# Why does analyticity fix the form of the Griffiths scaling function $h(x)$?

## Question

Let $t=(T-T_c)/T_c$, let $M$ be a scalar order parameter and let $H$ be its conjugate field. Near a critical point the scaling equation of state can be written as

$$H=M|M|^{\delta-1}\,h(x),\qquad x=\frac{t}{|M|^{1/\beta}} .$$

I would like to derive the following statements instead of taking them on trust:

- $h$ vanishes at some $x=-x_0<0$ and is analytic at $x=0$;
- for large $x$, $h(x)=\sum_{n\ge 0}\eta_n x^{\gamma-2n\beta}$;
- the exponents above and below $T_c$ are equal.

Which analyticity assumption is responsible for which statement? And what do the conditions say about Landau theory, where $h(x)=1+x$, and about its Arrott plot of $M^2$ against $H/M$?

## Answer

Crossing $t=0$ at fixed $H>0$ gives equal exponents and analyticity at $x=0$. Crossing $H=0$ at fixed $t>0$ gives the large-$x$ series. The limit $H\to0^+$ at $t<0$ gives the zero at $-x_0$.

### Premises

"Analytic" means equal to a convergent real power series near each point considered. The scaling relations below are taken as equalities, so $M(t,H)$ denotes the scaling equation of state.

1. **Symmetry.** $M(t,-H)=-M(t,H)$ for $H\neq0$.
2. **Scaling, separately on each side.** There are positive numbers $\beta_\pm,\Delta_\pm$ such that, for all $\lambda>0$ and $H>0$,
$$M(\lambda t,\lambda^{\Delta_\pm}H)=\lambda^{\beta_\pm}M(t,H),$$
with the upper sign for $t\ge0$ and the lower sign for $t\le0$.
3. **Analyticity off the line $H=0$.** For $H>0$ and all real $t$, $M$ is positive and jointly analytic in $t$ and $H$, with $\partial M/\partial H>0$.
4. **One phase above $T_c$.** For $t>0$, $M$ is also analytic in $H$ at $H=0$, with a finite slope $\partial M/\partial H>0$ there.
5. **Order below $T_c$.** For $t<0$, the limit $M_s(t)=M(t,0^+)$ is positive.

The equality of the exponents on the two sides is not assumed.

### Step 1: equal exponents above and below $T_c$

Define $m(y)=M(y,1)$. By premise 3, $m$ is analytic on the whole real line. Choosing $\lambda=H^{-1/\Delta_\pm}$ in premise 2 gives

$$M(t,H)=H^{\beta_\pm/\Delta_\pm}\,m\!\left(t\,H^{-1/\Delta_\pm}\right).$$

At $t=0$ both versions hold. Since $m(0)>0$,

$$H^{\beta_+/\Delta_+}=H^{\beta_-/\Delta_-}\quad\text{for all }H>0,$$

so the two ratios are equal. Call their common value $1/\delta$.

Now hold $H>0$ fixed and differentiate $k$ times with respect to $t$. The one-sided derivatives at $t=0$ are

$$\left.\frac{\partial^kM}{\partial t^k}\right|_{0^\pm}=H^{1/\delta-k/\Delta_\pm}\,m^{(k)}(0).$$

Analyticity in $t$ at fixed $H$ makes the two sides agree for every $H>0$. If $m^{(k)}(0)\ne0$ for some $k\ge1$, the powers of $H$ must coincide, and therefore $\Delta_+=\Delta_-$.

Such a $k$ exists. If every derivative of $m$ vanished at zero, the analytic function $m$ would be constant on the real line. Then $M=m(0)H^{1/\delta}$ for all $t$, which tends to zero as $H\to0^+$ and contradicts premise 5.

Thus $\Delta_+=\Delta_-=\Delta$, and $\beta_+=\beta_-=\Delta/\delta=\beta$. Define

$$\gamma=\Delta-\beta=\beta(\delta-1).$$

To connect $\gamma$ with the susceptibility $\chi=\partial M/\partial H$, differentiate the scaling relation with respect to $H$:

$$\chi(\lambda t,\lambda^\Delta H)=\lambda^{-\gamma}\chi(t,H).$$

Letting $H\to0^+$ and choosing $\lambda=1/|t|$ gives

$$\chi(t,0^+)=\Gamma_\pm|t|^{-\gamma},\qquad \Gamma_\pm=\chi(\pm1,0^+).$$

Above $T_c$, premise 4 makes $\Gamma_+$ finite and positive. Below $T_c$ the formula applies if $\Gamma_-$ is finite and positive. The same exponent $\gamma$ then appears on both sides, while the amplitudes may differ.

### Step 2: the Griffiths form

The same choice of $\lambda$ in the scaling relation for $M$ gives, for $t<0$,

$$M_s(t)=B(-t)^\beta,\qquad B=M(-1,0^+)>0.$$

At fixed $t$, $M$ increases strictly with $H$. Its lower limit as $H\to0^+$ is $M_s$ for $t<0$. The limit is zero at $t=0$, because $M=m(0)H^{1/\delta}$ there, and zero for $t>0$, because $M$ is odd and continuous in $H$. As $H\to\infty$, the argument of $m$ in Step 1 tends to zero, so $M/H^{1/\delta}\to m(0)$ and $M\to\infty$.

The relation can therefore be inverted to $H(t,M)$ for $M>0$ and

$$t>-x_0M^{1/\beta},\qquad x_0=B^{-1/\beta}.$$

For $t<0$ this inequality is the condition $M>M_s(t)$. For $t\ge0$ it holds for every $M>0$.

The inverse inherits the scaling relation

$$H(\lambda t,\lambda^\beta M)=\lambda^\Delta H(t,M).$$

Choose $\lambda=M^{-1/\beta}$. Then

$$H(t,M)=M^{\Delta/\beta}H\!\left(tM^{-1/\beta},1\right)=M^\delta h(x),\qquad h(x)=H(x,1).$$

Premise 1 extends this to negative $M$:

$$\boxed{H=M|M|^{\delta-1}h(x),\qquad x=t/|M|^{1/\beta}}$$

### Step 3: the behaviour at $x=0$ and $x=-x_0$

Since $\partial M/\partial H>0$, the implicit function theorem makes $H(t,M)$ analytic throughout the open region found in Step 2. Setting $M=1$ shows that $h$ is analytic for all $x>-x_0$. This interval includes $x=0$, so near that point

$$h(x)=\sum_{k\ge0}c_kx^k .$$

Substitution gives, for fixed $M>0$ and small $|t|$,

$$H=\sum_{k\ge0}c_k\,t^k M^{\delta-k/\beta}.$$

This is an integer-power series in $t$. The powers of $M$ need not be integers, because the expansion is made at nonzero $M$.

At the other end, fix $t<0$ and let $H\to0^+$. Then $M\to M_s$ and $x\to-x_0$, while $h=H/M^\delta\to0$. Hence $h(-x_0)=0$ by continuous extension. For $x>-x_0$, $h$ is positive because $H$ is positive. The premises do not require $h$ to be analytic at $-x_0$ itself.

### Step 4: the series at large $x$

Fix $t=1$. By premise 4, $M$ is analytic in $H$ at $H=0$ with nonzero slope, so the inverse function theorem makes $H$ analytic in $M$ at $M=0$. By premise 1 it is odd. Therefore some $r>0$ exists such that

$$H(1,M)=\sum_{n\ge0}\eta_nM^{2n+1},\qquad |M|<r.$$

For any $t>0$, take $\lambda=1/t$ in the scaling relation for $H$:

$$H(t,M)=t^\Delta H(1,Mt^{-\beta})
=\sum_{n\ge0}\eta_n\,t^{\Delta-(2n+1)\beta}M^{2n+1},\qquad |M|<rt^\beta .$$

Set $M=1$ and $t=x$. Since $\Delta-\beta=\gamma$,

$$\boxed{h(x)=\sum_{n\ge0}\eta_nx^{\gamma-2n\beta},\qquad x>r^{-1/\beta}}$$

The sum starts at $n=0$. Its first coefficient is $\eta_0=1/\Gamma_+>0$, because $H/M\to\eta_0t^\gamma=1/\chi$ as $M\to0$ at fixed $t>0$.

The argument also runs backwards. If $h$ has this convergent series, then multiplying by $M^\delta$ and substituting $x=t/M^{1/\beta}$ gives

$$M^\delta x^{\gamma-2n\beta}=t^{\gamma-2n\beta}M^{\delta-\gamma/\beta+2n}
=t^{\gamma-2n\beta}M^{2n+1}.$$

Here $\delta-\gamma/\beta=1$ was used. The sum contains odd integer powers of $M$, so it defines an odd analytic function of $M$ near zero. For the Griffiths form, the large-$x$ series is thus equivalent to odd analyticity of $H$ in $M$ at $M=0$, $t>0$.

### Step 5: susceptibility and amplitude ratio

For $M>0$, the product and chain rules give

$$\frac1\chi=\frac{\partial H}{\partial M}
=M^{\delta-1}\left[\delta h(x)-\frac{x}{\beta}h'(x)\right].$$

Premise 3 therefore requires $\beta\delta h(x)>xh'(x)$ for $x>-x_0$.

Suppose in addition that $h'$ has a finite positive limit at $-x_0$. On approaching the coexistence curve, $h\to0$ and $M\to M_s=(-t/x_0)^\beta$. Then

$$\frac1{\chi(t,0^+)}=(-t)^\gamma\,\frac{x_0^{1-\gamma}h'(-x_0)}{\beta},\qquad t<0.$$

Together with $\Gamma_+=1/\eta_0$, this gives

$$\frac{\Gamma_+}{\Gamma_-}=\frac{x_0^{1-\gamma}h'(-x_0)}{\beta\,\eta_0}.$$

If $M$ and $H$ are rescaled by constant factors, both susceptibility amplitudes acquire the same factor, and this ratio is unchanged.

### Step 6: Landau theory satisfies the premises

In reduced variables, take the Landau function

$$f(M)=\tfrac12tM^2+\tfrac14M^4-HM .$$

For $H>0$ and $M>0$, $f(-M)-f(M)=2HM>0$, so the minimum lies at positive $M$. Stationarity gives

$$H=tM+M^3=M^3\left(1+\frac{t}{M^2}\right).$$

Dividing by $M$ gives $H/M-M^2=t$. The left side decreases strictly from $+\infty$ to $-\infty$ as $M$ runs from zero to infinity, so there is one positive solution. It is the minimum, because $f$ grows without bound at large $|M|$.

At this solution $t+M^2=H/M>0$, and hence $\partial H/\partial M=t+3M^2>0$. The implicit function theorem then gives premise 3. For $t>0$, the slope at $M=0$ is $t>0$, which gives premise 4. For $t<0$, $M_s=\sqrt{-t}$, which gives premise 5. Symmetry follows from $f$ being unchanged when $M$ and $H$ both change sign.

Multiplying $t$ by $\lambda$ and $M$ by $\lambda^{1/2}$ multiplies $H$ by $\lambda^{3/2}$. Thus

$$\beta=\tfrac12,\quad \Delta=\tfrac32,\quad\delta=3,\quad\gamma=1,\quad h(x)=1+x,\quad x_0=1.$$

Both expansions are now visible in the same two terms. Around $x=0$, the coefficients are $c_0=c_1=1$. At large $x$, the allowed powers are $x^{1-n}$, with $\eta_0=\eta_1=1$ and all later coefficients zero. The derivative used in Step 1 is also nonzero: differentiating $m^3+ym=1$ at $y=0$, $m=1$ gives $m'(0)=-\tfrac13$. Finally, Step 5 gives $\Gamma_+/\Gamma_-=2$.

### Step 7: what the conditions mean in an Arrott plot

Write $u=M^2$ and $v=H/M$. For $t>0$, Step 4 becomes

$$v=\sum_{n\ge0}\eta_nt^{\gamma-2n\beta}u^n .$$

Analyticity in $M$ therefore means that each isotherm above $T_c$ is an analytic curve $v(u)$ at $u=0$, where $v=1/\chi$. In Landau theory this curve is the straight line $v=t+u$.

**Parallel straight lines.** Conversely, suppose that all isotherms satisfy $v=A(t)+cu$ with one constant $c>0$. Scaling requires

$$A(\lambda t)+c\lambda^{2\beta}M^2=\lambda^\gamma[A(t)+cM^2].$$

Comparing the terms in $M^2$ gives $\gamma=2\beta$, and hence $\delta=1+\gamma/\beta=3$. The remaining terms give $A(\lambda t)=\lambda^\gamma A(t)$. Analyticity in $t$ at fixed $M\ne0$ makes $A$ analytic at $t=0$. If also $A'(0)\ne0$, comparing the linear terms gives $\gamma=1$, so $\beta=\tfrac12$ and $A(t)=A'(0)t$. With the scales of $M$ and $H$ chosen suitably, this is $h=1+x$.

**Straight lines in modified axes.** Consider instead

$$\left(\frac HM\right)^{1/\gamma}=t+|M|^{1/\beta},$$

which corresponds to $h(x)=(1+x)^\gamma$. This function is analytic at $x=0$ and vanishes at $x=-1$. For $t>0$, however, $H/M$ must be analytic and even in $M$ at zero. Its value there is positive, so its power $1/\gamma$ is analytic too. Then $|M|^{1/\beta}$ must be analytic at $M=0$, which requires $1/\beta$ to be an even positive integer. For any other $\beta$, straight modified isotherms conflict with premise 4.

### Numerical illustration: a model ferroelectric memory film

Consider a uniformly polarised model film with polarisation $P$ and internal field $E$, described by

$$f=\tfrac12atP^2+\tfrac14bP^4-EP,\qquad E=atP+bP^3 .$$

The assumed parameters are $T_c=$ 600 K, $a=$ 4 × 10⁸ V m/C and $b=$ 10¹⁰ V m⁵/C³. With $P_0=\sqrt{a/b}$ and $E_0=aP_0$, the reduced variables $M=P/P_0$ and $H=E/E_0$ obey $H=tM+M^3$. Here $P_0=$ 0.200 C/m² and $E_0=$ 8.00 × 10⁷ V/m.

Solving the cubic at two fields on three isotherms gives the following points. The last column is calculated from the solutions as $h=H/M^3$.

| $T$ (K) | $E$ (V/m) | $P$ (C/m²) | $E/P$ (V m/C) | $P^2$ (C²/m⁴) | $x$ | $h$ |
|---|---|---|---|---|---|---|
| 576 | 2 × 10⁶ | 0.0675 | 2.96 × 10⁷ | 0.00456 | −0.351 | 0.649 |
| 576 | 4 × 10⁶ | 0.0809 | 4.94 × 10⁷ | 0.00654 | −0.244 | 0.756 |
| 600 | 2 × 10⁶ | 0.0585 | 3.42 × 10⁷ | 0.00342 | 0 | 1.00 |
| 600 | 4 × 10⁶ | 0.0737 | 5.43 × 10⁷ | 0.00543 | 0 | 1.00 |
| 624 | 2 × 10⁶ | 0.0494 | 4.04 × 10⁷ | 0.00244 | 0.654 | 1.65 |
| 624 | 4 × 10⁶ | 0.0665 | 6.02 × 10⁷ | 0.00442 | 0.362 | 1.36 |

All six points satisfy $h=1+x$, although they come from three temperatures and two fields.

Now use the Arrott coordinates. Since $P^2=(E/P)/b-at/b$, every isotherm has slope $1/b$. At 576 K, the line through the two points meets $E/P=0$ at $P^2=$ 0.00160 C²/m⁴. The model's spontaneous polarisation is therefore $P_s=$ 0.0400 C/m².

At 624 K, the line meets $P^2=0$ at $E/P=$ 1.60 × 10⁷ V m/C. Its reciprocal is the zero-field susceptibility $\chi_+=\partial P/\partial E$, so $\chi_+/\varepsilon_0=$ 7060. Below $T_c$, $1/\chi_-=at+3bP_s^2=2bP_s^2$, and the slope and intercept of the lower line give $\chi_-/\varepsilon_0=$ 3530.

Three parallel straight lines pass through the six points of the table: the isotherm below $T_c$ meets $E/P=0$ at positive $P^2$, the one at $T_c$ passes through the origin, and the one above $T_c$ meets $P^2=0$ at positive $E/P$. The plot shows $P^2$ against $E/P$ at 576 K, 600 K and 624 K, with $a=$ 4 × 10⁸ V m/C and $b=$ 10¹⁰ V m⁵/C³ held fixed. Below $P^2=0$ the line for 624 K is only a continuation and describes no real polarisation.

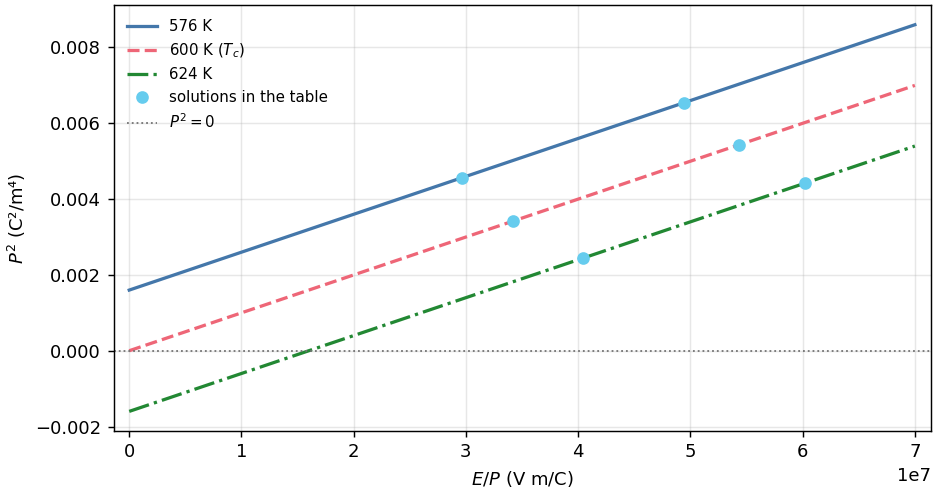

The two temperatures have equal $|t|$, so $\chi_+/\chi_-$ is the amplitude ratio. Its value from the two lines is 2.00, in agreement with the result $\Gamma_+/\Gamma_-=2$ obtained from $h(x)=1+x$.